# The slow dopant after the injection

Many of you expect a dopant to diffuse normally again once injected interstitials have gone. Let's test that in a model anneal. At defect equilibrium, our dopant owes 30% of its diffusivity $D^*$ to interstitials and the rest to vacancies.

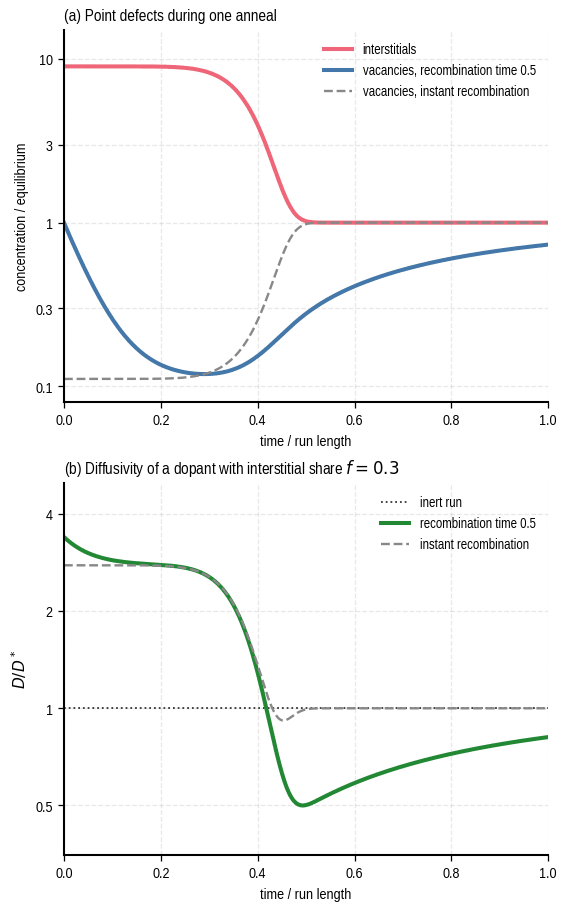

Follow the salmon curve down to where it flattens, near time 0.5. The interstitials are back at equilibrium. Now drop straight down to the green curve in the lower panel. That is where the dopant is slowest.

The blue curve explains it. Go to time 0.6, read off the vacancy level, multiply by 0.7 and add 0.3 for the interstitials. You get a little under 0.6, and the green curve agrees. The missing diffusivity is all missing vacancies.

Why do they return so slowly? Injected interstitials destroyed them by recombination. In this model, only thermal generation of new interstitial–vacancy pairs can replace them; there is no supply from the surface. With interstitials at equilibrium, the deficit decays with a time constant of half the run.

So if you measure only the late part of the anneal, you'll see retarded diffusion without any injection going on. The dopant is responding to an excess that has already disappeared.